\section{The semiclassical Green function at short distance: a wrong density of states and its repair}

The attempt worked below is wrong: it uses the semiclassical Green function in two dimensions while the two end points approach each other.

\subsection{Formula and model}

For $H=p^2/2m+V(q)$ in $f$ dimensions, the retarded Green function from $q'$ to $q$ is
\begin{equation}\label{eq:def}
G(q,q';E)=\langle q|(E+i0-H)^{-1}|q'\rangle=\frac{1}{i\hbar}\int_0^\infty dt\,e^{i(E+i0)t/\hbar}K(q,q';t).
\end{equation}
For the propagator $K$ we insert Van Vleck's sum over classical paths,
\begin{equation}
K\simeq(2\pi i\hbar)^{-f/2}\sum_{\rm paths}|\det(-R_{qq'})|^{1/2}\,e^{iR/\hbar-i\pi\nu/2}.
\end{equation}
Here $R(q,q';t)$ is Hamilton's principal function, subscripts on actions denote partial derivatives, and powers of $i$ follow from $i=e^{i\pi/2}$. The index $\nu$ counts conjugate points and gains 2 at each reflection from a hard wall.

The phase $R+Et$ is stationary where $R_t=-E$, and there it equals $W=\int p\cdot dq$. This Legendre transformation gives $W_E=t$, $R_{tt}=-1/W_{EE}$ and $R_{qq'}=W_{qq'}-W_{qE}W_{Eq'}/W_{EE}$. Take coordinates along and across the path at each end, where the velocities are $v$ and $v'$. Differentiating the Hamilton--Jacobi equation at both ends shows that the longitudinal row and column of $W_{qq'}$ vanish, and that $W_{q_\parallel E}=1/|v|$ and $W_{Eq'_\parallel}=-1/|v'|$. Hence
\begin{equation}
\frac{\det(-R_{qq'})}{R_{tt}}=D\equiv\frac{1}{|v||v'|}\det\left(-\frac{\partial^2W}{\partial q_\perp\,\partial q'_\perp}\right).
\end{equation}
The Gaussian time integral supplies a factor $(2\pi i\hbar/R_{tt})^{1/2}$, so that
\begin{equation}\label{eq:sc}
G_{\rm sc}=\frac{1}{i\hbar}(2\pi i\hbar)^{-(f-1)/2}\sum_{\rm paths}|D|^{1/2}\,e^{iW/\hbar-i\pi\mu/2},
\end{equation}
with $\mu=\nu$ for $R_{tt}>0$ and $\mu=\nu+1$ for $R_{tt}<0$. The premises are nonzero end velocities, finite $D$, and isolated stationary times with $R_{tt}\neq0$. The phase has been taken as quadratic, and the amplitude as constant, over the width $\delta t=(\hbar/|R_{tt}|)^{1/2}$ around each stationary time.

We model a surface-state electron on a Cu(111) terrace as a free particle in the half plane $x>0$, and the step edge as a hard wall along the $y$ axis. We assume an effective mass $m=0.4\,m_e$ and an energy $E=0.4$ eV above the band bottom; all numbers below belong to this model. The wave number is $k=\sqrt{2mE}/\hbar=2.05\ \mathrm{nm^{-1}}$. We seek the local density of states per spin,
\begin{equation}\label{eq:ldos}
\rho(x)=-\frac1\pi\lim_{q'\to q}\operatorname{Im}G(q,q';E),
\end{equation}
and express it through $\rho_0=m/2\pi\hbar^2=0.835\ \mathrm{eV^{-1}\,nm^{-2}}$.

\subsection{The wrong attempt}

Two paths join $q'$ to $q$. The direct one has length $r=|q-q'|$ and $\mu=0$. With its ends displaced sideways, its action is $W=\hbar k[r^2+(q_\perp-q'_\perp)^2]^{1/2}$, so that $-W_{q_\perp q'_\perp}=\hbar k/r$ on the path. The speed is $\hbar k/m$, which gives $D=m^2/\hbar kr$. Its term in Eq.~\eqref{eq:sc} is
\begin{equation}\label{eq:free}
G^0_{\rm sc}(r)=-i\pi\rho_0\,\mathcal H(kr),\qquad
\mathcal H(z)=\sqrt{\frac{2}{\pi z}}\;e^{i(z-\pi/4)}.
\end{equation}
The reflected path unfolds into a straight line of length $L$ from the mirror image of $q'$. It has $\mu=2$ and contributes $-G^0_{\rm sc}(L)$.

To stand in for the limit in Eq.~\eqref{eq:ldos}, the attempt separates the points along the edge by an assumed small distance $a=0.01$ nm, for which $ka=0.0205$. Then $r=a$ and $L=\sqrt{4x^2+a^2}$. With $\mathcal J(z)=\operatorname{Re}\mathcal H(z)=\sqrt{2/\pi z}\,\cos(z-\pi/4)$ it obtains
\begin{equation}\label{eq:wrong}
\rho_{\rm w}(x)=\rho_0\left[\mathcal J(ka)-\mathcal J\!\left(k\sqrt{4x^2+a^2}\right)\right]\qquad\text{(wrong)}.
\end{equation}
Far from the step the second term dies out, leaving the wrong terrace value $4.02\,\rho_0=3.36\ \mathrm{eV^{-1}\,nm^{-2}}$.

\subsection{The symptom}

The answer does not settle as the points merge. Since $\mathcal J(z)\simeq(\pi z)^{-1/2}$ for $z\to0$, it diverges as $a^{-1/2}$; dividing $a$ by ten raises the terrace value to $12.5\,\rho_0$.

It also breaks a bound set by counting states. The eigenfunctions, normalized to delta functions in the wave vector, are $\pi^{-1}\sin(k_xx)\,e^{ik_yy}$ with $k_x>0$. Integrating their squared moduli over the energy shell in polar coordinates gives
\begin{equation}\label{eq:count}
\rho(x)=\frac{2\rho_0}{\pi}\int_{-\pi/2}^{\pi/2}\sin^2(kx\cos\theta)\,d\theta ,
\end{equation}
so that $0\le\rho\le2\rho_0$. The wrong terrace value exceeds the upper bound.

Replacing the direct term by $\rho_0$ and setting $a=0$ in the reflected term gives a patched form,
\begin{equation}\label{eq:patch}
\rho_{\rm p}(x)=\rho_0\,[1-\mathcal J(2kx)].
\end{equation}
This breaks the lower bound: it is negative for $2kx<0.619$, that is, within 0.151 nm of the edge, where $q$ approaches its own mirror image.

\subsection{The faulty line}

The fault enters at Eq.~\eqref{eq:wrong}, which uses Eq.~\eqref{eq:free} at $kr\ll1$. For the direct path $R=mr^2/2t$, the stationary time is $t_*=mr/\hbar k$, and $R_{tt}=mr^2/t_*^3$. Therefore
\begin{equation}
\frac{\delta t}{t_*}=\frac{1}{\sqrt{kr}},
\end{equation}
which is 6.99 at $r=a$. The Gaussian then extends past $t=0$, where both the amplitude, proportional to $1/t$, and the phase are singular. The premise of a quadratic phase with constant amplitude is violated.

\subsection{The mended derivation}

We keep the whole time integral. The free propagator is $(m/2\pi i\hbar t)^{f/2}e^{imr^2/2\hbar t}$. With $t=t_*e^u$ and $z=kr$, Eq.~\eqref{eq:def} gives the free Green function
\begin{equation}\label{eq:u}
G^0(r)=\frac{t_*}{i\hbar}\left(\frac{m}{2\pi i\hbar t_*}\right)^{f/2}\int_{-\infty}^{\infty}du\;e^{(1-f/2)u}\,e^{iz\cosh u}.
\end{equation}
The substitution $s=\sinh(u/2)$ makes the phase quadratic, since $\cosh u=1+2s^2$.

For $f=1$ and $f=3$ the weight is $e^{\pm u/2}$. Its odd part integrates to zero, and its even part gives $\cosh(u/2)\,du=2\,ds$. The integral is then a pure Gaussian, equal to its stationary-phase value $\sqrt{2\pi/z}\,e^{i(z+\pi/4)}$. Equation~\eqref{eq:sc} is thus exact for a free particle in these dimensions at every $r>0$:
\begin{equation}
G^0=-\frac{im}{\hbar^2k}\,e^{ikr}\quad(f=1),\qquad
G^0=-\frac{m}{2\pi\hbar^2r}\,e^{ikr}\quad(f=3).
\end{equation}

For $f=2$ the weight is 1, and $du=2\,ds/\sqrt{1+s^2}$ leaves a varying amplitude. The integral in Eq.~\eqref{eq:u} is the representation of $i\pi H_0^{(1)}(z)$, where $H_0^{(1)}=J_0+iY_0$ is the Hankel function. Thus
\begin{equation}\label{eq:hankel}
G^0(r)=-i\pi\rho_0\,H_0^{(1)}(kr)=-\frac{im}{2\hbar^2}H_0^{(1)}(kr).
\end{equation}
For $kr\to0$ this behaves as $2\rho_0[\ln(kr/2)+\gamma]-i\pi\rho_0$, with Euler's constant $\gamma$. The divergence is logarithmic and lies in the real part, so the limit in Eq.~\eqref{eq:ldos} exists.

The image construction $G=G^0(r)-G^0(L)$ vanishes on the wall and has the required source in $x>0$. At coincidence $L=2x$, and
\begin{equation}\label{eq:right}
\rho(x)=\rho_0\,[1-J_0(2kx)].
\end{equation}
This agrees with Eq.~\eqref{eq:count} by Bessel's integral for $J_0$. It starts as $\rho_0(kx)^2$ at the edge and tends to $\rho_0$ on the terrace.

To bound the error of Eq.~\eqref{eq:free}, rotate the contour to $s=e^{i\pi/4}w/\sqrt{2z}$ with $w$ real. The Gaussian decays in the sectors swept, and the branch points $s=\pm i$ are not crossed. The result is
\begin{equation}
\frac{H_0^{(1)}(z)}{\mathcal H(z)}=\frac{1}{\sqrt\pi}\int_{-\infty}^{\infty}\frac{e^{-w^2}\,dw}{\sqrt{1+iw^2/2z}} .
\end{equation}
For real $\eta$ the derivative of $(1+i\eta)^{-1/2}$ has modulus at most $1/2$, so the function differs from 1 by at most $|\eta|/2$. The Gaussian mean of $w^2$ is $1/2$, and hence
\begin{equation}\label{eq:bound}
\left|H_0^{(1)}(z)-\mathcal H(z)\right|\le\frac{|\mathcal H(z)|}{8z}.
\end{equation}
The semiclassical term is therefore accurate for a path whose length is large compared with $1/k$.

\subsection{Size of the error}

The three densities of the model compare as follows.
\begin{center}
\begin{tabular}{ccccc}
\hline
$x$ (nm) & $2kx$ & $\rho_{\rm w}/\rho_0$ (wrong) & $\rho_{\rm p}/\rho_0$ (patched) & $\rho/\rho_0$ (mended)\\
\hline
0.1 & 0.410 & $2.862$ & $-0.159$ & $0.042$\\
0.25 & 1.02 & $3.255$ & $0.234$ & $0.246$\\
1 & 4.10 & $4.409$ & $1.388$ & $1.389$\\
5 & 20.5 & $3.906$ & $0.885$ & $0.884$\\
\hline
\end{tabular}
\end{center}
The attempt overestimates the density by a factor of 4.02 on the terrace and by a factor of 69 at $x=0.1$ nm. The finite separation is not the cause, since Eq.~\eqref{eq:hankel} at the same $a$ gives the terrace value $\rho_0J_0(ka)=0.9999\,\rho_0$.

The false background also weakens the relative height of the standing wave. The first maximum of Eq.~\eqref{eq:right} lies at the first positive zero of $J_1(2kx)$, $x=0.935$ nm, and stands 40\% above the terrace value. At the same point Eq.~\eqref{eq:wrong} stands 10\% above its own terrace value.

The wrong density oscillates about $4.02\,\rho_0$, well above the bound $2\rho_0$, while the patched and mended densities oscillate about $\rho_0$. The figure shows all three against the distance $x$ from the step, for $k=2.05\ \mathrm{nm^{-1}}$ and, in the wrong form, $a=0.01$ nm. The patched curve follows the mended one closely except near the edge, where it turns negative for $x<0.151$ nm while the mended curve falls smoothly to zero.

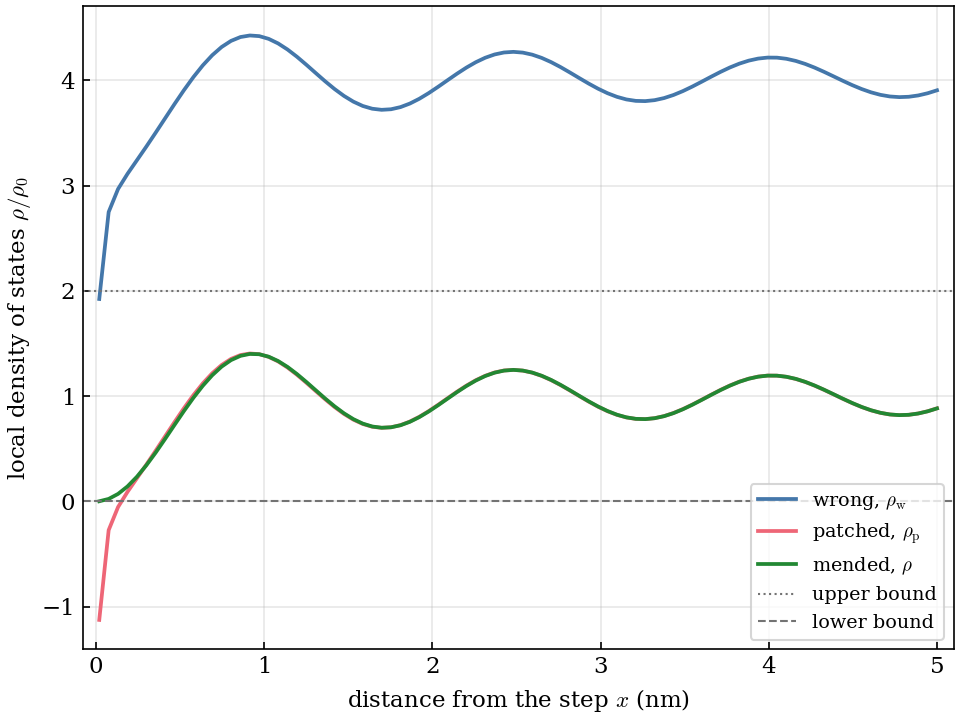

For the reflected path, Eq.~\eqref{eq:bound} limits the error of Eq.~\eqref{eq:patch} to a fraction $1/16kx$ of the envelope $\rho_0/\sqrt{\pi kx}$. This fraction is below 1\% for $x>3.05$ nm. The direct path shrinks to zero length at every $x$, so its term requires Eq.~\eqref{eq:hankel} however far the point lies from the step.